\section*{Peak lateral field across a string-edge gate gap}

\subsection*{Result and conventions}

Between the select gate and the first cell gate of a NAND string there is a gap of length $s$. The two gates try to hold the channel below them at different potentials. If the channel is depleted, has electrostatic length $\ell$, and sees a gate-controlled potential that changes linearly by $V$ across the gap, the largest lateral field is
\begin{equation}
F_{\rm pk}=\frac{V}{s}\left[1-\exp\!\left(-\frac{s}{2\ell}\right)\right],
\qquad
\lim_{s\to 0}F_{\rm pk}=\frac{V}{2\ell}.
\label{eq:result}
\end{equation}
The peak lies at the middle of the gap.

The coordinate $x$ runs along the string, with $x=0$ at the middle of the gap and gate edges at $x=\pm s/2$. It points towards the gate with the higher gate-controlled potential, so that $V>0$. The coordinate $y$ runs from the insulator into the semiconductor body. The electric field along the string is $E_x=-d\psi/dx$, where $\psi$ is the channel potential. The derivation uses
\begin{equation}
F(x)=\frac{d\psi}{dx}=-E_x(x).
\label{eq:F}
\end{equation}
The solution below has $F>0$ everywhere, so $F$ is the magnitude of the lateral field. All potentials are in volts, and $q$ is the positive elementary charge.

\subsection*{Premises}

\begin{enumerate}
\item The string is planar and uniform in its width direction. Its body is a film of thickness $t$ and permittivity $\varepsilon_s$, with a uniform density $N$ of ionised acceptors. Setting $N=0$ gives the undoped film.
\item The body is depleted under both gates and under the gap: mobile charge is left out of Poisson's equation.
\item The normal electric field vanishes at the back face $y=t$.
\item An insulator of thickness $t_i$ and permittivity $\varepsilon_i$ covers the body. Its capacitance per area, $C=\varepsilon_i/t_i$, is the same under the gates and under the gap. Field lines in the insulator run along $y$.
\item The potential that acts through this capacitance is a prescribed function $u(x)$. It includes the gate bias, the flat-band shift and the effect of stored charge. It is constant under each gate and linear across the gap.
\item The film is thin: in the voltage drop across the insulator, the surface potential of the body is replaced by the depth-averaged potential $\psi(x)$.
\item Each gate region extends without end away from the gap, and $\psi$ stays bounded.
\end{enumerate}

Premises 1 to 6 give the channel equation. Premises 5 and 7 then fix its solution.

\subsection*{From Poisson's equation to the channel equation}

Let $\Phi(x,y)$ be the potential in the body. The charge density of the ionised acceptors is $-qN$, so Poisson's equation reads
\begin{equation}
\varepsilon_s\left(\frac{\partial^2\Phi}{\partial x^2}+\frac{\partial^2\Phi}{\partial y^2}\right)=qN .
\label{eq:poisson}
\end{equation}
Define the depth average
\begin{equation}
\psi(x)=\frac1t\int_0^t\Phi(x,y)\,dy .
\end{equation}
Integrating \eqref{eq:poisson} over the depth turns the first term into $\varepsilon_s t\,\psi''$, and the second term integrates to a difference of normal derivatives:
\begin{equation}
\varepsilon_s t\,\frac{d^2\psi}{dx^2}
+\varepsilon_s\left.\frac{\partial\Phi}{\partial y}\right|_{y=t}
-\varepsilon_s\left.\frac{\partial\Phi}{\partial y}\right|_{y=0}=qNt .
\label{eq:integrated}
\end{equation}
The derivative at $y=t$ is zero by premise 3. At $y=0$, the quantity $-\varepsilon_s\,\partial\Phi/\partial y$ is the electric displacement that enters the body from the insulator. By premises 4 to 6 it equals the capacitance per area times the voltage across the insulator:
\begin{equation}
-\varepsilon_s\left.\frac{\partial\Phi}{\partial y}\right|_{y=0}=C\,[u(x)-\psi(x)] .
\end{equation}
Any sheet charge in the insulator has been absorbed in $u$. Equation \eqref{eq:integrated} becomes
\begin{equation}
\varepsilon_s t\,\frac{d^2\psi}{dx^2}+C\,(u-\psi)=qNt .
\label{eq:balance}
\end{equation}
This is Gauss's law for a thin slice of the film. The first term is the net displacement entering through the two side faces, the second is the displacement entering from the gate side, and together they balance the acceptor charge.

Divide \eqref{eq:balance} by $C$ and define
\begin{equation}
\ell^2=\frac{\varepsilon_s t}{C}=\frac{\varepsilon_s}{\varepsilon_i}\,t\,t_i,
\qquad
\varphi(x)=u(x)-\frac{qNt}{C}.
\label{eq:ell}
\end{equation}
The result is the channel equation
\begin{equation}
\ell^2\,\frac{d^2\psi}{dx^2}=\psi(x)-\varphi(x).
\label{eq:channel}
\end{equation}

The function $\varphi$ is the local gate-controlled potential. Where $\psi$ has no curvature, \eqref{eq:channel} gives $\psi=\varphi$, so $\varphi$ is the potential that a long uniform gate would impose. The acceptor charge shifts $\varphi$ by the same constant at every $x$. It therefore drops out of the change $V$, and it does not enter the lateral field.

\subsection*{The gate-controlled potential at the gap}

Choose the zero of potential so that $\varphi=0$ under the gate on the left. Premise 5 then reads
\begin{equation}
\varphi(x)=
\begin{cases}
0, & x<-s/2,\\[2pt]
V\left(\dfrac12+\dfrac{x}{s}\right), & -s/2\le x\le s/2,\\[6pt]
V, & x>s/2 .
\end{cases}
\label{eq:profile}
\end{equation}
This profile is continuous, while its slope jumps at the gate edges. A jump in $\psi$ or in $F$ would make $\psi''$ unbounded, which \eqref{eq:channel} excludes for bounded $\psi$ and $\varphi$. Hence $\psi$ and $F$ are continuous. The right side of \eqref{eq:channel} is then continuous too, so $F'=\psi''$ is continuous. These are the matching conditions at $x=\pm s/2$.

\subsection*{Uniqueness and symmetry}

Suppose two bounded functions satisfy \eqref{eq:channel} with the same $\varphi$. Their difference $d$ obeys $\ell^2d''=d$ on the whole line, so
\begin{equation}
d(x)=a\,e^{x/\ell}+b\,e^{-x/\ell}.
\end{equation}
The first term grows without bound on the right and the second on the left. Boundedness requires $a=b=0$, and the solution is unique.

The profile \eqref{eq:profile} satisfies $\varphi(-x)=V-\varphi(x)$. Consider $\chi(x)=V-\psi(-x)$. Its second derivative gives
\begin{equation}
\ell^2\chi''(x)=-[\psi(-x)-\varphi(-x)]
=V-\psi(-x)-\varphi(x)=\chi(x)-\varphi(x).
\end{equation}
Thus $\chi$ is a bounded solution of the same equation, and uniqueness gives $\chi=\psi$. Differentiating $\psi(x)=V-\psi(-x)$ yields $F(x)=F(-x)$: the field is even about the middle of the gap.

\subsection*{Solving for the field}

Differentiate \eqref{eq:channel} inside each of the three regions:
\begin{equation}
\ell^2F''-F=-\varphi'(x),
\qquad
\varphi'(x)=
\begin{cases}
V/s, & |x|<s/2,\\
0, & |x|>s/2 .
\end{cases}
\label{eq:field}
\end{equation}
The slope of the gate-controlled potential is the source of the lateral field.

Inside the gap, the constant $V/s$ is a particular solution. The even solution of the homogeneous equation is $\cosh(x/\ell)$, so
\begin{equation}
F(x)=\frac Vs+A\cosh\frac{x}{\ell},\qquad |x|\le \frac s2 .
\label{eq:inside}
\end{equation}
Outside the gap, the homogeneous solution that grows with distance would make $\psi$ unbounded. What remains is
\begin{equation}
F(x)=B\,\exp\!\left(-\frac{|x|-s/2}{\ell}\right),\qquad |x|\ge\frac s2 .
\label{eq:outside}
\end{equation}

Write $h=s/(2\ell)$. Continuity of $F$ and of $\ell F'$ at $x=s/2$ gives
\begin{align}
\frac Vs+A\cosh h&=B,\label{eq:m1}\\
A\sinh h&=-B.\label{eq:m2}
\end{align}
By symmetry the left edge gives the same pair. Adding the two equations eliminates $B$ from the sum:
\begin{equation}
\frac Vs+A(\cosh h+\sinh h)=0 .
\end{equation}
Since $\cosh h+\sinh h=e^{h}$,
\begin{equation}
A=-\frac Vs\,e^{-h},\qquad
B=\frac Vs\,e^{-h}\sinh h=\frac{V}{2s}\left(1-e^{-s/\ell}\right).
\label{eq:AB}
\end{equation}
The field in the gap is therefore
\begin{equation}
F(x)=\frac Vs\left[1-e^{-s/(2\ell)}\cosh\frac x\ell\right],\qquad |x|\le\frac s2 .
\label{eq:Fgap}
\end{equation}

The potential follows from \eqref{eq:channel} as $\psi=\varphi+\ell^2F'$. In the gap this is
\begin{equation}
\psi(x)=V\left(\frac12+\frac xs\right)-\frac{V\ell}{s}\,e^{-s/(2\ell)}\sinh\frac x\ell .
\end{equation}
Its derivative reproduces \eqref{eq:Fgap}.

\subsection*{Locating the peak}

The slope of the field in the gap is
\begin{equation}
F'(x)=-\frac{V}{s\ell}\,e^{-s/(2\ell)}\sinh\frac x\ell .
\end{equation}
It is positive for $x<0$ and negative for $x>0$, so within the gap the field rises to the middle and then falls. Outside the gap, \eqref{eq:outside} with $B>0$ decreases with distance from the nearer edge. The maximum over the whole line is thus at $x=0$. Since $\cosh 0=1$,
\begin{equation}
F_{\rm pk}=F(0)=\frac Vs\left[1-e^{-s/(2\ell)}\right],
\end{equation}
which is the first part of \eqref{eq:result}.

\subsection*{The same result by superposition}

A second route shows how each piece of the gap contributes. Define
\begin{equation}
K(x)=\frac{1}{2\ell}\,e^{-|x|/\ell}.
\end{equation}
Away from $x=0$, $K-\ell^2K''=0$. At $x=0$ the slope $K'$ jumps from $1/(2\ell^2)$ to $-1/(2\ell^2)$, a change of $-1/\ell^2$. Hence $K-\ell^2K''=\delta(x)$, and $K$ is the bounded response to a unit source at the origin. Equation \eqref{eq:field} is linear, so
\begin{equation}
F(x)=\int_{-\infty}^{\infty}K(x-z)\,\varphi'(z)\,dz .
\label{eq:super}
\end{equation}
For the linear profile, the field at the middle is
\begin{equation}
F(0)=\frac Vs\int_{-s/2}^{s/2}\frac{e^{-|z|/\ell}}{2\ell}\,dz
=\frac Vs\int_0^{s/2}\frac{e^{-z/\ell}}{\ell}\,dz
=\frac Vs\left[1-e^{-s/(2\ell)}\right].
\end{equation}
The factor 2 in the exponent arises because the middle of the gap is a distance $s/2$ from either edge.

Equation \eqref{eq:super} also gives a bound for other profiles. Let $\varphi$ rise monotonically by a total of $V$, with any shape. Then $\varphi'\ge0$, and $K\le1/(2\ell)$, so
\begin{equation}
F(x)\le\frac1{2\ell}\int_{-\infty}^{\infty}\varphi'(z)\,dz=\frac{V}{2\ell}.
\label{eq:bound}
\end{equation}
For a monotonic rise, the narrow-gap value is an upper bound on the lateral field whatever the shape of the rise.

\subsection*{Dependence on the gap}

With $h=s/(2\ell)$ the peak can be written
\begin{equation}
F_{\rm pk}=\frac{V}{2\ell}\,g(h),\qquad
g(h)=\frac{1-e^{-h}}{h}=\int_0^1e^{-hv}\,dv .
\label{eq:g}
\end{equation}
For each $v>0$ the integrand falls as $h$ grows, so a longer gap gives a lower peak at fixed $V$ and $\ell$.

\paragraph{Narrow gap.} The inequality $1-hv\le e^{-hv}\le1$, integrated over $v$ from 0 to 1, gives
\begin{equation}
1-\frac{s}{4\ell}\le\frac{F_{\rm pk}}{V/(2\ell)}\le1 .
\end{equation}
Both bounds tend to 1 as $s\to0$, which proves the second part of \eqref{eq:result}. The field stays finite although the slope $V/s$ diverges, because the channel spreads an abrupt step over a distance $\ell$ on each side.

\paragraph{Wide gap.} As $s/\ell\to\infty$ the exponential vanishes and $F_{\rm pk}/(V/s)\to1$. The potential in the middle then follows the imposed slope. At finite $s$ the peak is below $V/s$, since the exponential in \eqref{eq:result} is positive.

\paragraph{Voltage within the gap.} Integrating \eqref{eq:outside} gives a drop of $\ell B$ under each gate. The fraction of $V$ that falls within the gap is
\begin{equation}
\eta=1-\frac{2\ell B}{V}=1-\frac{\ell}{s}\left(1-e^{-s/\ell}\right).
\label{eq:eta}
\end{equation}

\paragraph{Doubling the gap.} Let the gap grow from $s_0$ to $2s_0$ at fixed $V$ and $\ell$. Using $1-e^{-2h_0}=(1-e^{-h_0})(1+e^{-h_0})$ with $h_0=s_0/(2\ell)$,
\begin{equation}
\frac{F_{\rm pk}(2s_0)}{F_{\rm pk}(s_0)}=\frac{1+e^{-s_0/(2\ell)}}{2}.
\label{eq:double}
\end{equation}
This ratio lies between $1/2$ and 1. Doubling the gap therefore lowers the peak by less than a factor of 2.

\subsection*{Numerical illustration: an enlarged select-to-cell gap}

Take a model planar string whose select-to-cell spacing is enlarged from 40\,nm to $s=80$\,nm. The remaining parameters are assumed: a body thickness $t=10$\,nm, an insulator thickness $t_i=16$\,nm, relative permittivities of 12 for the body and 4 for the insulator, and a change $V=6$\,V in gate-controlled potential. The same $V$ is used for both spacings.

Equation \eqref{eq:ell} gives the electrostatic length
\begin{equation}
\ell=\sqrt{\frac{12}{4}\times 10\times 16}\ \text{nm}=21.9\ \text{nm}.
\end{equation}
For the enlarged gap, $s/(2\ell)=1.83$ and the imposed slope is $V/s=0.0750$\,V/nm. The peak field is
\begin{equation}
F_{\rm pk}=0.0750\times\left[1-e^{-1.83}\right]\ \text{V/nm}
=0.0629\ \text{V/nm}.
\end{equation}

For the original spacing the same formula gives 0.0898\,V/nm, so the enlargement multiplies the peak by 0.701, in agreement with \eqref{eq:double}. The narrow-gap bound $V/(2\ell)$ is 0.137\,V/nm, above both values. By \eqref{eq:eta}, a fraction 0.733 of the voltage falls within the enlarged gap, and the rest is shared equally between the channel regions under the two gates. These values belong to the model string with its assumed parameters.

The passage of \eqref{eq:result} from its narrow-gap to its wide-gap limit is plotted for this string as a function of $s$, with $V=6$\,V and $\ell=21.9$\,nm held fixed. The peak field approaches $V/(2\ell)$ for short gaps and the imposed slope $V/s$ for long ones, and it stays below both. The original and the enlarged gap both lie in the transition, where neither limit alone gives the peak accurately.

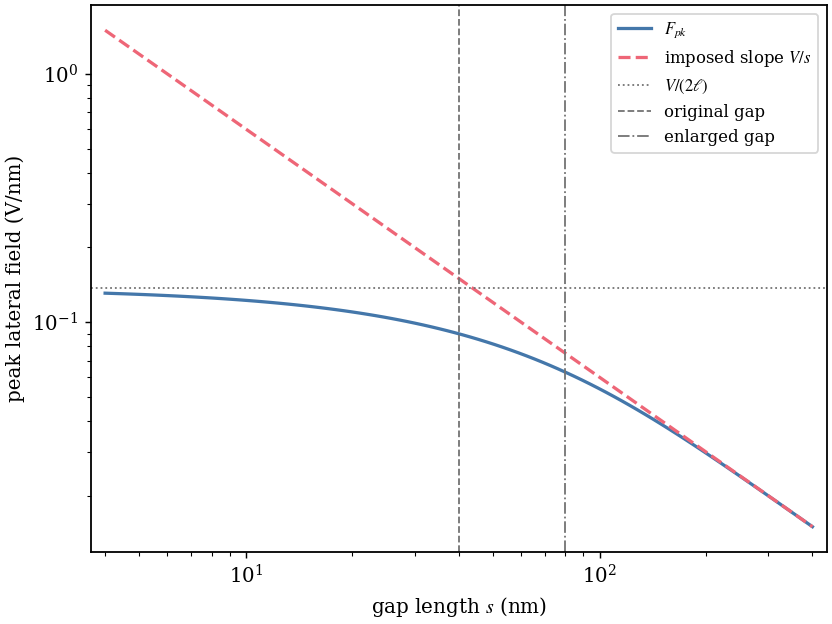

